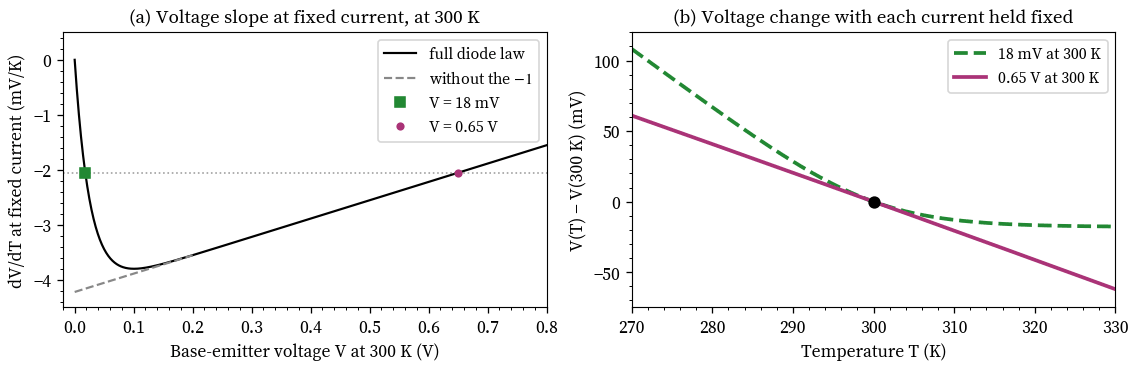

**Examiner:** These curves are computed from the diode law for a silicon transistor, with its collector held at base potential. Start in (a), on the long straight part of the black curve. What does its steepness tell you?

**Student:** From 0.2 V to 0.8 V it climbs from about −3.55 to −1.55 mV/K. That is 2.0 mV/K in 0.6 V, or 1/(300 K). So the steepness is one over the temperature.

**Examiner:** Extend that line to zero slope.

**Student:** From −1.55 mV/K I need another 1.55 mV/K × 300 K ≈ 0.47 V. It arrives at about 1.27 V, well off the panel. Calling that voltage $V^*$, the straight part is

$$\frac{dV}{dT}=-\frac{V^*-V}{T},$$

where $V$ is the base-emitter voltage and $T$ the temperature, with the current held fixed.

**Examiner:** Why should silicon care about 1.27 V?

**Student:** The diode's saturation current grows on heating mainly as $e^{-E_g/kT}$, with $E_g$ the band gap and $k$ Boltzmann's constant. To hold the current, the distance from $V$ up to the gap voltage must grow in proportion to $T$. The gap is 1.12 eV at 300 K. Its shrinkage on heating, and some powers of $T$ in the saturation current, lift the intercept to 1.27 V.

**Examiner:** Now build something. I give you a second voltage that is strictly proportional to $T$, with adjustable size. Make a sum that ignores temperature.

**Student:** I start at the magenta point, 0.65 V, where the slope is about −2.05 mV/K. The added voltage must rise by 2.05 mV/K, so at 300 K it is 300 × 2.05 mV ≈ 0.62 V. The sum is 1.27 V, which is $V^*$ again. Any other point on the straight part would give the same total.

**Examiner:** That is the principle of the bandgap voltage reference. The dotted line meets the black curve a second time, at the green square. May I use that current instead, with the same added voltage?

**Student:** Yes. The slopes are equal, so they cancel equally well. Only the total is smaller, about 0.63 V.

**Examiner:** Go to (b). Start at the black dot and follow both curves to 330 K. Your added voltage has meanwhile risen by 62 mV.

**Student:** The magenta curve has fallen by just that much, so its sum holds. The green one has stopped falling long before. Its sum would drift upward by more than 40 mV. And at the cold edge green stands far above magenta, so the sum is too high there as well. I had matched the slope at one temperature only.

**Examiner:** What sets the level at which green settles?

**Student:** Compare it with the voltage in the legend: green has lost nearly all it had. A forward current needs a positive voltage, so $V$ can approach zero but not cross it. As the saturation current grows, an ever smaller voltage drives the same current.

**Examiner:** A new case, then. A transistor sits at 0.50 V at 300 K. Without reading the curve, what do you add, and what slope do you predict?

**Student:** I add 1.27 − 0.50 = 0.77 V. The slope should be −0.77 V/300 K, about −2.6 mV/K. Going up from 0.5 on the axis of (a), I meet the black line at that height, within my reading.

**Examiner:** Would you trust the second decimal of $V^*$ for a chip on your bench?

**Student:** No. The material parameters are rough typical values, so I would trim the added voltage on the real device.

**Examiner:** Last question. How low may the starting voltage be?

**Student:** For the slope at 300 K, down to where the grey dashed line and the black curve part. Below that, the $-1$ in the diode law counts. For a working reference I need more room, because heating at fixed current moves the device toward lower voltage.

**Examiner:** Try 0.2 V, warmed by 30 K.

**Student:** At about −3.55 mV/K it would lose roughly 0.11 V and end near 0.09 V. In (a) the two curves are already separate there. So 0.2 V obeys the rule at the start and leaves it on the way, while 0.50 V, losing less than 0.08 V, stays safely inside.